\section{How a 50 nm ripple on accelerated copper responds to a change}

A copper front advances into the electrolyte with a uniform coverage of adsorbed accelerator. Its surface carries a ripple of wavelength $\lambda=50$ nm. Which changes to the process make the ripple die out sooner, which make it persist, and which make it grow? The curvature-enhanced coverage model answers with a quadratic equation for the growth exponent. This section derives that equation, then uses it to predict five changes, first by reasoning and then by calculation.

\subsection{The model and its conventions}

The electrolyte lies above the metal, and $h(x,t)$ is the height of the front. The normal points into the electrolyte. The curvature
\begin{equation}
K=-\frac{h_{xx}}{(1+h_x^2)^{3/2}}
\end{equation}
is positive at a crest and negative in a valley. The coverage $\theta$ is the fraction of surface sites occupied by accelerator. Four premises define the model:
\begin{itemize}
\item The local normal speed depends on the local coverage alone, $V=V(\theta)$.
\item Adsorbed accelerator rides on the front along the normal, without sideways diffusion.
\item Exchange with the electrolyte and the deposit changes the coverage at a rate $G(\theta)$. This rate vanishes at the coverage $\theta_0$ of the flat front, and $L=-G'(\theta_0)$ is the relaxation rate.
\item The ripple is small: its slope is small compared with 1, and its coverage deviation is small compared with $\theta_0$.
\end{itemize}

A surface element that moves along its normal stretches at the relative rate $VK$. A fixed number of adsorbed molecules on a stretching element is diluted, so along the normal path
\begin{equation}
\frac{d\theta}{dt}=-VK\theta+G(\theta).
\label{eq:cov}
\end{equation}
Crests lose coverage and valleys gain it. The height obeys
\begin{equation}
h_t=V(\theta)\sqrt{1+h_x^2}.
\label{eq:height}
\end{equation}

\subsection{The dispersion relation}

Write $h=Vt+\eta(x,t)$ and $\theta=\theta_0+\varphi(x,t)$. From here on, $V$ and $v_1=dV/d\theta$ denote values at $\theta_0$. The square root in \eqref{eq:height} differs from 1 at second order in the ripple. The step from the normal path to a fixed $x$ adds a term proportional to $h_x\theta_x$, which is also of second order. To first order, then,
\begin{equation}
\eta_t=v_1\varphi,\qquad \varphi_t=V\theta_0\,\eta_{xx}-L\varphi .
\label{eq:lin}
\end{equation}
For a ripple proportional to $e^{st}\cos kx$, with $k=2\pi/\lambda$, these become $s\eta=v_1\varphi$ and $(s+L)\varphi=-V\theta_0k^2\eta$. Eliminating $\varphi$ gives
\begin{equation}
s^2+Ls+V v_1\theta_0k^2=0 .
\label{eq:disp}
\end{equation}

The two roots have the sum $-L$ and the product $Vv_1\theta_0k^2$. When $L$, $V$, $v_1$ and $\theta_0$ are positive and $k\neq0$, both roots have a negative real part: real roots share a sign and have a negative sum, while complex roots have the real part $-L/2$. Every such ripple decays.

Equation \eqref{eq:disp} is that of a damped oscillator with natural frequency
\begin{equation}
\omega_0=k\sqrt{V v_1\theta_0}.
\label{eq:w0}
\end{equation}
Let $\Gamma$ be the decay rate of the slower mode. Then
\begin{equation}
\Gamma=
\begin{cases}
L/2, & L/2<\omega_0,\\[4pt]
\dfrac{L}{2}-\sqrt{\dfrac{L^2}{4}-\omega_0^2}
=\dfrac{\omega_0^2}{L/2+\sqrt{L^2/4-\omega_0^2}}, & L/2\ge\omega_0 .
\end{cases}
\label{eq:gamma}
\end{equation}
In the first case the ripple oscillates while it decays. In the second it decays without oscillation. The last form in \eqref{eq:gamma} also supplies a quick estimate. Its square root lies between 0 and $L/2$, so
\begin{equation}
\frac{\omega_0^2}{L}<\Gamma\le\frac{2\omega_0^2}{L}\qquad (L/2\ge\omega_0).
\label{eq:bounds}
\end{equation}

\subsection{The starting point}

The model front has an assumed speed $V=5$ nm/s, an assumed slope $v_1=8$ nm/s per unit coverage, an assumed coverage $\theta_0=0.5$ and an assumed relaxation rate $L=0.4$ s$^{-1}$. All rates and thicknesses below are results of this model.

For the 50 nm ripple, \eqref{eq:w0} gives $\omega_0=0.562$ s$^{-1}$, while $L/2=0.200$ s$^{-1}$. The ripple therefore oscillates, with the angular frequency
\begin{equation}
\Omega=\sqrt{\omega_0^2-L^2/4}=0.525\ \mathrm{s^{-1}} .
\end{equation}

What does an oscillating ripple look like? Start with an amplitude $a$ and uniform coverage. The solution of \eqref{eq:lin} is then
\begin{equation}
\eta=a\,e^{-Lt/2}\left(\cos\Omega t+\frac{L}{2\Omega}\sin\Omega t\right)\cos kx .
\label{eq:time}
\end{equation}
The crests lose coverage, slow down and are overtaken by the valleys. The front is first flat at
\begin{equation}
t_{\rm flat}=\frac{\pi-\arctan(2\Omega/L)}{\Omega}=3.68\ \mathrm{s}.
\end{equation}
At that moment the height is uniform but the coverage is not. The former valleys still hold extra accelerator and keep growing faster, so the ripple returns with crests and valleys exchanged. The inverted ripple peaks at $t=\pi/\Omega=5.98$ s, where its amplitude relative to $a$ is
\begin{equation}
r=e^{-\pi L/(2\Omega)}=0.302 .
\label{eq:r}
\end{equation}

For a starting amplitude of 1 nm, the largest slope is $ka=0.126$. By \eqref{eq:lin} and \eqref{eq:time}, the coverage deviation stays below $a\omega_0^2/(\Omega v_1)=0.0752$, which is less than one fifth of $\theta_0$.

A second measure of decay is the thickness deposited while the envelope falls by a factor $e$:
\begin{equation}
d=\frac{V}{\Gamma}.
\label{eq:d}
\end{equation}
At the starting point $d=25$ nm.

\subsection{The question}

Each change below is made alone, starting from the values above. Predict whether the ripple decays faster or slower, and by how much.
\begin{enumerate}
\item The relaxation rate $L$ is doubled.
\item The relaxation rate $L$ is multiplied by 5.
\item The ripple wavelength is multiplied by 4.
\item A higher overpotential doubles $V(\theta)$ at every coverage, with $\theta_0$ and $L$ held fixed.
\item The accelerator is replaced by a species that slows deposition: $v_1$ changes sign and keeps its magnitude, with $V$, $\theta_0$ and $L$ held fixed.
\end{enumerate}

\subsection{Change 1: relaxation twice as fast}

\textbf{Reasoning.} Relaxation removes the coverage difference that drives the ripple past flatness. It acts as friction on an oscillator. The natural frequency \eqref{eq:w0} does not contain $L$, so it stays put. The new $L/2$ is 0.400 s$^{-1}$, still below $\omega_0$. The first case of \eqref{eq:gamma} applies before and after the change, and the decay rate must double.

\textbf{Calculation.} The decay rate rises from 0.200 to 0.400 s$^{-1}$, and the thickness $d$ falls from 25 to 12.5 nm. The inverted ripple responds more strongly, because $L$ rises and $\Omega$ falls in the exponent of \eqref{eq:r}. Its relative amplitude drops from 0.302 to 0.0414.

\subsection{Change 2: relaxation five times as fast}

\textbf{Reasoning.} Extending the previous answer would predict a fivefold decay rate. But now $L/2=1$ s$^{-1}$ exceeds $\omega_0$, and the second case of \eqref{eq:gamma} applies. There the denominator grows with $L$, so further relaxation slows the decay. The reason is that the coverage difference also does the levelling. If it is erased almost as soon as curvature creates it, crests and valleys grow at nearly the same speed.

Is the net effect of a fivefold $L$ a gain or a loss? Ask which larger rate $L^*$ gives the same $\Gamma$ as the starting rate $L$. One root must then be $-L/2$. Since the product of the roots is $\omega_0^2$, the other is $-2\omega_0^2/L$. The sum of the roots gives
\begin{equation}
L^*=\frac{L}{2}+\frac{2\omega_0^2}{L}=1.78\ \mathrm{s^{-1}} .
\label{eq:lstar}
\end{equation}
The proposed rate, 2 s$^{-1}$, lies above this break-even value. The slower mode must therefore decay more slowly than at the start.

\textbf{Calculation.} Equation \eqref{eq:gamma} gives $\Gamma=0.173$ s$^{-1}$, compared with 0.200 s$^{-1}$ at the start. The thickness $d$ rises to 28.9 nm. The fastest decay lies between the two regimes, at $L=2\omega_0=1.12$ s$^{-1}$, where $\Gamma=\omega_0$.

The relative ripple height $\eta/a$ at an initial crest, $x=0$, is plotted against time for the starting, doubled and fivefold $L$, with uniform initial coverage and with $\lambda=50$ nm, $V=5$ nm/s, $v_1=8$ nm/s and $\theta_0=0.5$ held fixed. At the starting $L$ the crest swings well below the flat front, and doubling $L$ leaves only a shallow inversion. At the fivefold $L$ the height approaches zero from above without crossing it, and a long tail remains.

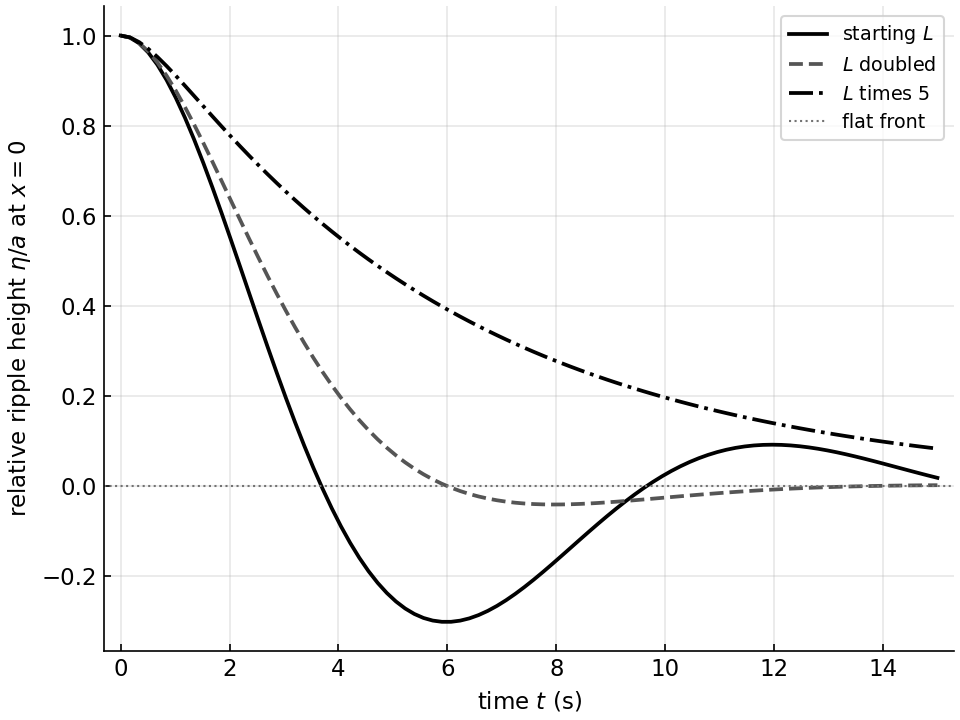

\subsection{Change 3: a ripple four times as long}

\textbf{Reasoning.} At equal amplitude, a longer ripple has less curvature, so its coverage changes more slowly. The natural frequency is proportional to $1/\lambda$ and falls to a quarter. Whether the decay rate changes depends on whether the ripple leaves the oscillating regime. Setting $\omega_0=L/2$ gives the boundary
\begin{equation}
\lambda_c=\frac{4\pi}{L}\sqrt{V v_1\theta_0}=140\ \mathrm{nm}.
\label{eq:lc}
\end{equation}
Below $\lambda_c$ the decay rate is $L/2$ for every wavelength. The new wavelength, 200 nm, lies above $\lambda_c$, so the decay must slow down. The bounds \eqref{eq:bounds} place the new rate between 0.0493 and 0.0987 s$^{-1}$, which is less than half the starting rate.

\textbf{Calculation.} The new natural frequency is 0.140 s$^{-1}$, and \eqref{eq:gamma} gives $\Gamma=0.0577$ s$^{-1}$. This is 0.288 times the starting rate. The thickness $d$ rises from 25 to 86.7 nm.

\subsection{Change 4: deposition twice as fast}

\textbf{Reasoning.} Doubling $V(\theta)$ at every coverage doubles both $V$ and its slope $v_1$. Their product is multiplied by 4, and $\omega_0$ doubles. The 50 nm ripple was oscillating already and moves deeper into that regime. Its decay rate in time stays at $L/2$. During the same time, however, twice as much copper is deposited, so $d$ must double. The inverted ripple must also become larger, because a shorter half-cycle leaves less time for relaxation.

\textbf{Calculation.} The decay rate remains 0.200 s$^{-1}$, while $d$ rises from 25 to 50 nm. The relative amplitude of the inverted ripple rises from 0.302 to 0.567. If the film thickness is fixed, the faster process leaves a larger envelope of the 50 nm ripple.

\textbf{The same change on the longer ripple.} Apply the doubled speed to the 200 nm ripple of change 3. Its natural frequency rises from 0.140 to 0.281 s$^{-1}$ and crosses $L/2$. The ripple enters the oscillating regime, and its decay rate rises from 0.0577 to 0.200 s$^{-1}$. This gain exceeds the factor 2 in speed, so $d$ falls from 86.7 to 50 nm. One change of overpotential thus raises the thickness needed to level the short ripple and lowers it for the long one.

\subsection{Change 5: a species that slows deposition}

\textbf{Reasoning.} Curvature still dilutes the adsorbate on crests and concentrates it in valleys. With $v_1<0$, a diluted crest grows faster and a crowded valley grows more slowly. The ripple feeds itself. In \eqref{eq:disp} the product of the roots becomes negative, so the roots are real and one of them is positive. Relaxation can reduce this positive root, but no finite $L$ changes the sign of the product. The effect is therefore a change from decay to growth.

\textbf{Calculation.} The positive root is
\begin{equation}
s_+=-\frac{L}{2}+\sqrt{\frac{L^2}{4}+V|v_1|\theta_0k^2}=0.397\ \mathrm{s^{-1}} .
\label{eq:grow}
\end{equation}
The growing mode gains a factor $e$ for each 12.6 nm of deposit, as long as the ripple stays small. Doubling $L$ lowers the growth rate to 0.290 s$^{-1}$ and leaves it positive.

\subsection{The answers side by side}

\begin{center}
\begin{tabular}{llcc}
\hline
Condition & Behaviour & Rate (s$^{-1}$) & Thickness per factor $e$ (nm)\\
\hline
Starting point & oscillating decay & 0.200 & 25\\
1. $L$ doubled & oscillating decay & 0.400 & 12.5\\
2. $L$ times 5 & decay, no oscillation & 0.173 & 28.9\\
3. $\lambda$ times 4 & decay, no oscillation & 0.0577 & 86.7\\
4. $V(\theta)$ doubled & oscillating decay & 0.200 & 50\\
5. $v_1$ reversed & growth & 0.397 & 12.6\\
\hline
\end{tabular}
\end{center}

The predictions follow from three checks, made in this order:
\begin{enumerate}
\item Find the sign of $v_1$. With $L$, $V$ and $\theta_0$ positive, a positive slope means decay and a negative slope means growth.
\item For a positive slope, compare $\omega_0$ with $L/2$, both before and after the change. If $\omega_0$ is larger both times, the decay rate follows $L$ and ignores wavelength and deposition speed. If $L/2$ is larger both times, the decay rate rises with $\omega_0$ and falls with $L$. If the order switches, evaluate \eqref{eq:gamma} on each side.
\item Decide whether the process ends after a fixed time or at a fixed thickness. For a fixed time compare $\Gamma$, and for a fixed thickness compare $V/\Gamma$.
\end{enumerate}